\section{Level count under proportional conductance spread}

A multilevel memory cell stores one of $L$ symbols as one of $L$ nominal conductances, and a read operation recovers the symbol by comparing the conductance of the cell with a set of thresholds. When the readings scatter about their nominal values, each level occupies a band of conductance, and a finite window holds a limited number of such bands. We derive this number for a scatter proportional to the conductance, and then find the placement of the levels that separates them best.

\subsection{Premises and conventions}

The derivation rests on three premises.

\begin{enumerate}
\item \emph{Window.} The nominal conductance of a cell can be set to any value from $G_{\min}>0$ to $G_{\max}>G_{\min}$, both ends included. A set of $L$ levels, called a ladder, is numbered in ascending order:
\begin{equation}
G_{\min}\le G_1<G_2<\dots<G_L\le G_{\max}.
\label{eq:window}
\end{equation}
The window restricts the nominal values; an individual reading may fall outside it.

\item \emph{Proportional spread.} The reading of a cell set to the nominal value $G$ is a random variable with mean $G$ and standard deviation
\begin{equation}
s(G)=aG,
\label{eq:spread}
\end{equation}
where the relative spread $a>0$ is the same throughout the window.

\item \emph{Separation.} For a chosen number $z>0$, the band of a level is the interval that extends $z$ standard deviations to either side of its mean. A ladder is \emph{admissible} if no two of its bands overlap. Bands that touch at one point count as not overlapping.
\end{enumerate}

We abbreviate the window ratio and the relative half-width of a band by
\begin{equation}
W=\frac{G_{\max}}{G_{\min}}>1,\qquad u=za,
\label{eq:defs}
\end{equation}
so that the band of level $k$ runs from $(1-u)G_k$ to $(1+u)G_k$. The symbol $\lfloor x\rfloor$ denotes the largest integer that does not exceed $x$. No shape of the distribution is assumed until error probabilities are calculated.

\subsection{The condition on neighbouring levels}

Two intervals are free of overlap if and only if the distance between their centres is at least the sum of their half-widths. For levels $k$ and $k+1$ the half-widths are $uG_k$ and $uG_{k+1}$, so the condition reads
\begin{equation}
G_{k+1}-G_k\ge u\,(G_k+G_{k+1}).
\label{eq:gap}
\end{equation}
Collecting the terms of each level on one side gives
\begin{equation}
(1-u)\,G_{k+1}\ge(1+u)\,G_k ,
\label{eq:edges}
\end{equation}
which says that the lower edge of the upper band lies at or above the upper edge of the lower band. It suffices to impose this on neighbours. The lower edge of each band lies below its own upper edge, so if Eq.~\eqref{eq:edges} holds for every $k$, all the edges form one ordered sequence, and each band lies below all bands of higher index.

For $u\ge1$ the left side of Eq.~\eqref{eq:edges} is zero or negative, while the right side is positive. No pair of levels then satisfies the condition, and the cell holds a single level however wide its window is. From here on we take $0<u<1$. Division by the positive quantity $(1-u)G_k$ preserves the inequality and yields
\begin{equation}
\frac{G_{k+1}}{G_k}\ge r,\qquad r=\frac{1+za}{1-za}>1 .
\label{eq:ratio}
\end{equation}
Proportional spread thus turns the separation premise into a lower limit on the \emph{ratio} of neighbouring levels, and this limit is the same everywhere in the window.

\subsection{The largest number of levels}

We first bound the number of levels of any admissible ladder and then construct a ladder that reaches the bound.

The ratio of the highest level to the lowest is the product of the $L-1$ ratios of neighbours. Each factor is at least $r$ by Eq.~\eqref{eq:ratio}, and the product is at most $W$ by Eq.~\eqref{eq:window}:
\begin{equation}
W\ge\frac{G_L}{G_1}=\prod_{k=1}^{L-1}\frac{G_{k+1}}{G_k}\ge r^{\,L-1}.
\label{eq:chain}
\end{equation}
The logarithm is an increasing function and $\ln r$ is positive, so
\begin{equation}
L-1\le N,\qquad N=\frac{\ln W}{\ln r}.
\label{eq:bound}
\end{equation}
Since $L-1$ is an integer, it cannot exceed $\lfloor N\rfloor$.

To reach this bound, start at the bottom of the window and place each further level as low as Eq.~\eqref{eq:ratio} permits. The result is the geometric sequence
\begin{equation}
G_k=G_{\min}\,r^{\,k-1},\qquad k=1,\dots,1+\lfloor N\rfloor ,
\label{eq:tight}
\end{equation}
which we call the tight ladder. Its neighbouring bands touch, so it satisfies the separation premise. Its highest level is $G_{\min}r^{\lfloor N\rfloor}\le G_{\min}r^{N}=G_{\max}$, so it also lies in the window. The bound is therefore attained, and the largest number of levels is
\begin{equation}
\boxed{\;L_{\max}=1+\left\lfloor
\frac{\ln(G_{\max}/G_{\min})}{\ln\bigl[(1+za)/(1-za)\bigr]}
\right\rfloor,\qquad 0<za<1.\;}
\label{eq:count}
\end{equation}
The window enters through the ratio of its ends, so multiplying both ends by a common factor leaves the count unchanged. The spread and the separation requirement enter through their product $za$.

The form of Eq.~\eqref{eq:count} can be read off a logarithmic axis. There the band of level $k$ extends from $\ln G_k+\ln(1-u)$ to $\ln G_k+\ln(1+u)$ and has the width $\ln r$, whatever the value of $G_k$. The window has the length $\ln W$. The floor counts the whole steps of length $\ln r$ that fit into it, and the added 1 counts the level from which the first step starts.

That added level depends on the convention of the first premise. Suppose instead that the entire bands must lie inside the window. The nominal values are then confined to
\begin{equation}
\frac{G_{\min}}{1-u}\le G_k\le\frac{G_{\max}}{1+u},
\label{eq:inner}
\end{equation}
an interval whose ends have the ratio $W/r$. For $W\ge r$ the preceding argument applies with $W/r$ in place of $W$. Because $\ln(W/r)/\ln r=N-1$, it gives
\begin{equation}
L_{\mathrm{in}}=1+\lfloor N-1\rfloor=L_{\max}-1 .
\label{eq:countin}
\end{equation}
For $W<r$ the interval is empty and $L_{\max}=1$, so the same formula holds. Confining the bands costs one level. In what follows we return to the first premise.

\subsection{The best placement of the levels}

If $N$ is an integer, a ladder of $L_{\max}$ levels turns every inequality in Eq.~\eqref{eq:chain} into an equality, and the tight ladder is the unique solution. Otherwise the tight ladder leaves a factor $W/r^{\lfloor N\rfloor}>1$ of the window unused, and many ladders share the largest count. To choose among them, we measure the separation of each pair of neighbours and make the smallest separation as large as possible.

Place a read threshold $T$ between $G_k$ and $G_{k+1}$. Its distances from the two means, each in units of the standard deviation of that level, are $(T-G_k)/(aG_k)$ and $(G_{k+1}-T)/(aG_{k+1})$. The first increases with $T$ and the second decreases, so the smaller of the two is greatest where they are equal. Equating them gives $T/G_k-1=1-T/G_{k+1}$, with the solution
\begin{equation}
T_k=\frac{2G_kG_{k+1}}{G_k+G_{k+1}} .
\label{eq:threshold}
\end{equation}
The threshold that balances the two distances is the harmonic mean of the levels. Substituting it into either distance gives the separation of the pair,
\begin{equation}
z_k=\frac{1}{a}\,\frac{G_{k+1}-G_k}{G_{k+1}+G_k}
=\frac{1}{a}\tanh\frac{d_k}{2},\qquad
d_k=\ln\frac{G_{k+1}}{G_k},
\label{eq:zk}
\end{equation}
where the second form follows from $(e^{d}-1)/(e^{d}+1)=\tanh(d/2)$. Comparison with Eq.~\eqref{eq:gap} shows that a ladder is admissible if and only if $z_k\ge z$ for every pair.

Now fix a number of levels $L\ge2$. The hyperbolic tangent is increasing, so maximising the smallest $z_k$ is the same as maximising the smallest logarithmic step $d_k$. The steps add up to $\ln(G_L/G_1)$, and the smallest of them cannot exceed their average:
\begin{equation}
\min_k d_k\le\frac{1}{L-1}\sum_{k=1}^{L-1}d_k\le\frac{\ln W}{L-1}.
\label{eq:average}
\end{equation}
The first relation is an equality if and only if all steps are equal. The second is an equality if and only if the ladder uses both ends of the window. The unique optimum is therefore the geometric ladder that spans the window,
\begin{equation}
G_k=G_{\min}\,\rho^{\,k-1},\qquad \rho=W^{1/(L-1)},
\label{eq:optimal}
\end{equation}
and all its pairs have the same separation
\begin{equation}
z_*(L)=\frac{1}{a}\,\frac{\rho-1}{\rho+1}
=\frac{1}{a}\tanh\frac{\ln W}{2(L-1)} .
\label{eq:zstar}
\end{equation}

An admissible ladder of $L$ levels exists if and only if this best separation reaches $z$. Since $\ln r=2\,\mathrm{artanh}\,u$, the condition $z_*(L)\ge z$ is equivalent to $\ln W/(L-1)\ge\ln r$, which recovers Eq.~\eqref{eq:bound}. The two geometric ladders thus have distinct roles. The ratio $r$ is the smallest admissible one and fixes the count, while the ratio $\rho\ge r$ shares the unused part of the window equally among the logarithmic steps.

\subsection{What a further level costs}

The condition $z_*(L)\ge z$ can be solved for the window or for the spread. A target of $L$ levels requires, in two equivalent forms,
\begin{equation}
W\ge r^{\,L-1},\qquad
a\le\frac{1}{z}\tanh\frac{\ln W}{2(L-1)} .
\label{eq:design}
\end{equation}
At fixed spread each further level multiplies the required window ratio by $r$. Storing $b$ bits takes $2^b$ levels and hence a ratio of at least $W_b=r^{\,2^b-1}$. It follows that $W_{b+1}=rW_b^2$: one more bit squares the required ratio and multiplies it by $r$.

To display the dependence on the spread, write the logarithmic width of a band as an integral,
\begin{equation}
\ln r=\ln(1+u)-\ln(1-u)=\int_0^u\frac{2\,dt}{1-t^2}.
\label{eq:integral}
\end{equation}
The integrand rises from $2$ to $2/(1-u^2)$, so $2u<\ln r<2u/(1-u^2)$. Inserting these limits into the definition of $N$ gives
\begin{equation}
(1-u^2)\,N_0<N<N_0,\qquad
N_0=\int_{G_{\min}}^{G_{\max}}\frac{dG}{2z\,s(G)}=\frac{\ln W}{2za}.
\label{eq:limits}
\end{equation}
Here $N_0$ is the number obtained by dividing each small piece of the window by the local width of a band. It exceeds $N$ by less than the fraction $u^2$ of itself. For small $u$, therefore, $N$ grows in inverse proportion to the spread, whereas its growth with the window ratio is logarithmic.

\subsection{Probability of a wrong reading}

Take the ladder of Eq.~\eqref{eq:optimal} with the thresholds of Eq.~\eqref{eq:threshold}. A reading between $T_{k-1}$ and $T_k$ is assigned to level $k$, any reading below $T_1$ to the lowest level, and any reading above $T_{L-1}$ to the highest. By construction each threshold lies $z_*$ standard deviations from both adjacent means.

As an additional premise, let the readings be normally distributed. The probability that a reading passes one given adjacent threshold is then
\begin{equation}
Q(z_*)=\frac{1}{\sqrt{2\pi}}\int_{z_*}^{\infty}e^{-t^2/2}\,dt
=\frac12\,\mathrm{erfc}\frac{z_*}{\sqrt2}.
\label{eq:tail}
\end{equation}
Each of the $L-2$ interior levels can be misread in two mutually exclusive ways, upward or downward, and each of the two end levels in one way. This makes $2(L-2)+2=2(L-1)$ equal tails. If all symbols are stored with equal probability, the mean probability of a wrong symbol is
\begin{equation}
P=\frac{2(L-1)}{L}\,Q\bigl(z_*(L)\bigr).
\label{eq:error}
\end{equation}
The function $Q$ is decreasing, and $z_*\ge z$ for $2\le L\le L_{\max}$. For all these level counts the separation premise therefore guarantees $P<2Q(z)$.

\subsection{Equally spaced levels for current summation}

Consider an array column in which ohmic cells, all at the same read voltage $V$, add their currents on one line. The mean current is $V$ times the sum of their nominal conductances. If this current is to be a function of the sum of the stored indices, two cells holding $k-1$ and $k+1$ must give the same mean current as two cells that both hold $k$. Hence $G_{k+1}+G_{k-1}=2G_k$, and the levels must have a common difference $\Delta$.

We apply the same separation premise to the single cell with such a ladder. The left side of Eq.~\eqref{eq:gap} is now $\Delta$ for every pair, while the right side is largest for the top pair. That pair decides admissibility:
\begin{equation}
\Delta\ge u\,(2G_L-\Delta),\qquad\text{that is,}\qquad
\Delta\ge\frac{2u}{1+u}\,G_L .
\label{eq:step}
\end{equation}
With $(L-1)\Delta=G_L-G_1$ this becomes $L-1\le(1-G_1/G_L)(1+u)/(2u)$. The right side is greatest when the ladder spans the window, so that $G_1/G_L=1/W$. The largest number of equally spaced levels is therefore
\begin{equation}
L_{\mathrm{eq}}=1+\left\lfloor\left(1-\frac1W\right)\frac{1+u}{2u}\right\rfloor .
\label{eq:equal}
\end{equation}
For every finite window, $L_{\mathrm{eq}}-1$ stays below $(1+u)/(2u)$. Widening the window thus raises the geometric count without limit, but it cannot raise the equally spaced count beyond a ceiling set by $za$.

\subsection{Numerical illustration}

Consider a Hf$_{0.5}$Zr$_{0.5}$O$_2$ ferroelectric transistor whose channel conductance at a fixed read bias is the stored quantity. We model it as a cell that obeys the three premises and has normally distributed readings. The given window runs from $G_{\min}=0.5\,\mu\mathrm{S}$ to $G_{\max}=25\,\mu\mathrm{S}$, the given spread is 10 percent, and $z=3$. The numbers that follow are those of this model.

The relative half-width is $u=0.30$, which is below 1, so Eq.~\eqref{eq:count} applies. With $W=50$ and $r=1.857$ we have $\ln W=3.912$ and $\ln r=0.6190$, whence
\begin{equation}
N=6.32,\qquad L_{\max}=1+\lfloor N\rfloor=7.
\label{eq:result}
\end{equation}
The tight ladder ends at $20.5\,\mu\mathrm{S}$, and its next level would lie at $38.1\,\mu\mathrm{S}$, outside the window. Confining the entire bands to the window would leave $L_{\mathrm{in}}=6$ levels. Equal spacing would leave $L_{\mathrm{eq}}=3$, and since $(1+u)/(2u)=2.17$, no wider window would add to that number.

The plot below shows $L_{\max}$ and $L_{\mathrm{eq}}$ against the window ratio on a logarithmic axis, at fixed $a=0.1$ and $z=3$, with the given window $W=50$ marked. The geometric count gains one level each time $W$ grows by the factor $r$, and it touches the straight line $1+N$ at every step. The equally spaced count reaches its ceiling of 3 levels at $W=13$ and stays there.

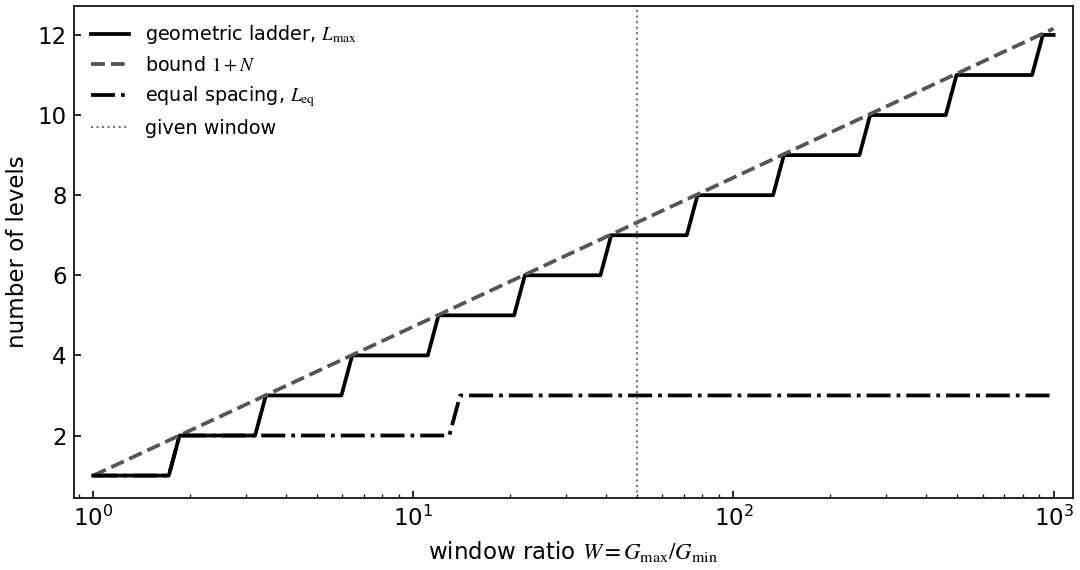

Spreading the $L_{\max}$ levels over the whole window gives the ratio $\rho=1.919$ and the separation $z_*=3.15$. The levels, the edges of their bands and the thresholds are listed below, all in $\mu\mathrm{S}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$k$ & $G_k$ & $(1-u)G_k$ & $(1+u)G_k$ & $T_k$ \\
\hline
1 & 0.500 & 0.350 & 0.650 & 0.657 \\
2 & 0.960 & 0.672 & 1.25 & 1.26 \\
3 & 1.84 & 1.29 & 2.39 & 2.42 \\
4 & 3.54 & 2.47 & 4.60 & 4.65 \\
5 & 6.79 & 4.75 & 8.82 & 8.92 \\
6 & 13.0 & 9.12 & 16.9 & 17.1 \\
7 & 25 & 17.5 & 32.5 & -- \\
\hline
\end{tabular}
\end{center}

Each threshold lies in the gap between two neighbouring bands. Equation~\eqref{eq:error} gives a mean probability of a wrong symbol of 0.140 percent, below the guaranteed limit $2Q(z)$ of 0.270 percent.

The cell is one level short of the eight needed for three bits: the best ladder of eight levels has $z_*(8)=2.72$, less than the required $z$. By Eq.~\eqref{eq:design}, three bits become admissible if the spread is reduced to 9.08 percent in the same window, or if, at the same spread and the same $G_{\min}$, the upper end of the window is raised to $38.1\,\mu\mathrm{S}$.